Dear colleague,

Three dispersion coefficients, for O–O, Cu–Cu and O–Cu pairs, determine two atomic volume ratios and, up to a twofold choice, a ratio of excitation frequencies. Here is that inversion of the Tkatchenko–Scheffler model, with its errors.

**The data**

I use Hartree atomic units: lengths in $a_0$, polarisabilities in $a_0^3$, frequencies in $E_h/\hbar$ and coefficients in $E_ha_0^6$. Let A be oxygen in a water molecule and B a copper site, with pair energy $-C_{AB}/R^6$ at separation $R$. Suppose your readings, made up for this exercise, are

- O–O: $C_{AA}$ = 13.1
- Cu–Cu: $C_{BB}$ = 163
- O–Cu: $C_{AB}$ = 37.7

Each has an independent relative standard error $\varepsilon$ = 2 %. A fourth independent reading, also made up, puts the static polarisability of the copper site at 30 ± 5.

For the free atoms (superscript 0) I assume the round values $C_{AA}^0$ = 16, $C_{BB}^0$ = 250 and $\alpha_A^0$ = 5.5, and the van der Waals radii $R_A^0$ = 3.2 and $R_B^0$ = 3.8. I hold these fixed, so the results belong to this model and not to real water or copper. We seek both volume ratios and the copper frequency.

**The forward model**

Take isotropic ground-state sites with dipole coupling in second order, without overlap, retardation or screening by other sites. The Casimir–Polder formula then applies:

$$C_{AB}=\frac3\pi\int_0^\infty\alpha_A(iv)\,\alpha_B(iv)\,dv .$$

Give each site one pole, $\alpha_A(iv)=\alpha_A/(1+v^2/\omega_A^2)$. By partial fractions the integral equals $\pi\alpha_A\alpha_B\omega_A\omega_B/[2(\omega_A+\omega_B)]$, so

$$C_{AB}=\frac32\,\alpha_A\alpha_B\frac{\omega_A\omega_B}{\omega_A+\omega_B},\qquad C_{AA}=\frac34\,\alpha_A^2\omega_A. \tag{1}$$

Substituting $\omega_A=4C_{AA}/(3\alpha_A^2)$, and likewise for B, gives the combination rule

$$C_{AB}=\frac{2C_{AA}C_{BB}}{(\alpha_B/\alpha_A)\,C_{AA}+(\alpha_A/\alpha_B)\,C_{BB}}. \tag{2}$$

The environment enters through the Hirshfeld volume ratio

$$g_A=\frac{\int r^3\,w_A\,n\,d^3r}{\int r^3\,n_A^0\,d^3r},\qquad w_A=\frac{n_A^0}{\sum_K n_K^0},$$

where $n$ is the electron density, $n_K^0$ is the free-atom density centred on nucleus $K$, and $r$ is measured from nucleus A. The model postulates that $\alpha_A=g_A\alpha_A^0$, that $\omega_A$ is unchanged, and that the radius follows the cube root of the volume. With (1),

$$C_{AA}=g_A^2C_{AA}^0,\qquad C_{AB}=g_Ag_BC_{AB}^0,\qquad R_A=g_A^{1/3}R_A^0. \tag{3}$$

**The inversion**

The like pairs give the volume ratios at once: $g_A=(C_{AA}/C_{AA}^0)^{1/2}$, and likewise for B. For the frequencies, define $x=\ln(\omega_A/\omega_B)$ and form a ratio from which the polarisabilities, and with them the volumes, cancel:

$$\rho=\frac{C_{AB}}{\sqrt{C_{AA}C_{BB}}}=\frac{2\sqrt{\omega_A\omega_B}}{\omega_A+\omega_B}=\frac1{\cosh(x/2)}. \tag{4}$$

The model thus requires $\rho\le1$, and the same $\rho$ in every environment of these two atoms. Your readings give $\rho$ = 0.816, hence $x=\pm2\,\mathrm{arcosh}(1/\rho)$ = ±1.32.

The assumed oxygen values fix $\omega_A$ = 0.705. Equations (1) and (3) then yield

$$\omega_B=\omega_Ae^{-x},\qquad \alpha_B=\alpha_A^0\sqrt{C_{BB}/C_{AA}^0}\;e^{x/2}. \tag{5}$$

Positive $x$ gives $\alpha_B$ = 34.0, and negative $x$ gives 9.07. These correspond to the two roots of (2), read as a quadratic in $\alpha_B/\alpha_A$. Both reproduce all three coefficients, so the fourth reading has to decide.

The copper polarisability $\alpha_B$ from (5) is plotted below against $C_{AB}$ for both signs of $x$, with $C_{AA}$ = 13.1, $C_{BB}$ = 163 and the free-atom values held fixed. The two branches meet with a vertical tangent at $C_{AB}$ = 46.2, where $\rho=1$ and the frequencies are equal. At your O–Cu reading of 37.7 they are well apart, and the fourth reading, 30 ± 5, lies much nearer the positive branch.

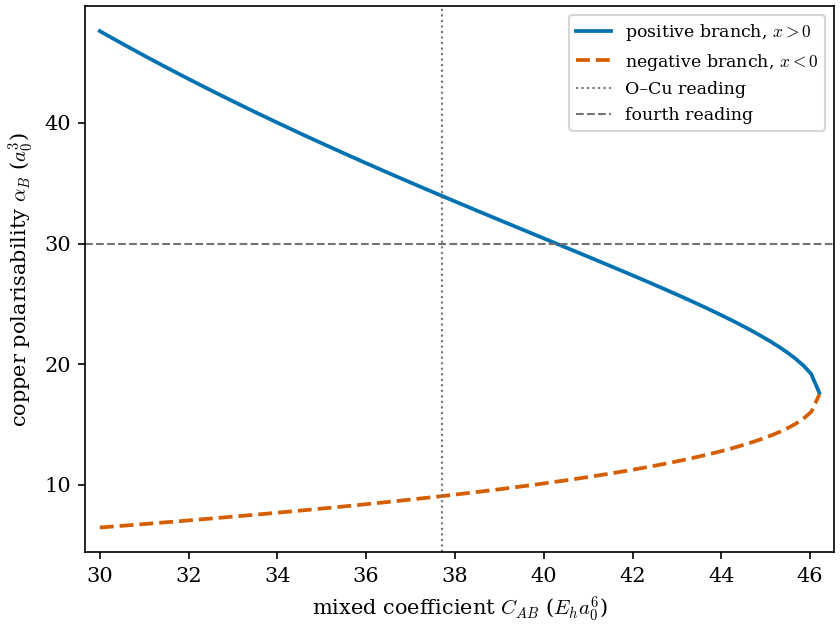

**How the errors carry through**

Let $e_A$, $e_B$ and $e_{AB}$ be the relative errors of $C_{AA}$, $C_{BB}$ and $C_{AB}$, and let $\sigma$ denote a standard error. To first order, (3) gives

$$\delta\ln g_A=e_A/2,\qquad \delta\ln R_A=e_A/6,$$

and likewise for B. Put $t=\tanh(x/2)=\pm\sqrt{1-\rho^2}$, here ±0.578. Differentiating (4) gives $\delta\ln\rho=-(t/2)\,\delta x$, while the definition of $\rho$ gives $\delta\ln\rho=e_{AB}-(e_A+e_B)/2$. Therefore

$$\delta x=\frac{e_A+e_B-2e_{AB}}{t},\qquad \sigma_x=\frac{\sqrt6\,\varepsilon}{|t|}. \tag{6}$$

The relative error of $\omega_B$ is $\sigma_x$, and that of $\alpha_B^0=\alpha_B/g_B$ is $\sigma_x/2$. In $\delta\ln\alpha_B=(e_B+\delta x)/2$ the error $e_B$ occurs twice, so I collect its terms before squaring:

$$\frac{\sigma(\alpha_B)}{\alpha_B}=\frac{\varepsilon\sqrt{6+2t+t^2}}{2|t|}. \tag{7}$$

Combining (7) in quadrature with the error of your fourth reading, I find the positive branch 0.75 standard errors from that reading and the negative branch 4.2. I choose the positive branch and make no further use of the fourth reading.

| Parameter | Value | Standard error |
|---|---|---|
| $g_A$ (O) | 0.905 | 0.009 |
| $g_B$ (Cu) | 0.807 | 0.008 |
| $R_A$ | 3.095 | 0.010 |
| $R_B$ | 3.539 | 0.012 |
| $x$ | 1.320 | 0.085 |
| $\omega_B$ | 0.188 | 0.016 |
| $\alpha_B$ | 34.0 | 1.6 |
| $\alpha_B^0$ | 42.1 | 1.8 |

Equation (6) diverges as the two frequencies approach each other, because $\rho\approx1-x^2/8$ is stationary at $x=0$. For your data, moving $\ln\rho$ up or down by its standard error $\sqrt{3/2}\,\varepsilon$ and inverting (4) without linearising lowers $x$ by 0.087 or raises it by 0.083. Both shifts lie within a tenth of the linear estimate.

**What to measure next**

A calibration factor common to all three coefficients cancels from $\rho$. It leaves $\omega_B$ untouched, but multiplies each volume ratio by its square root, so the volumes need your absolute calibration. For the frequency, (6) shows that the mixed coefficient supplies two thirds of the variance of $x$. Halving the errors of both like pairs would remove a quarter of that variance, whereas halving the error of the O–Cu coefficient alone would remove half.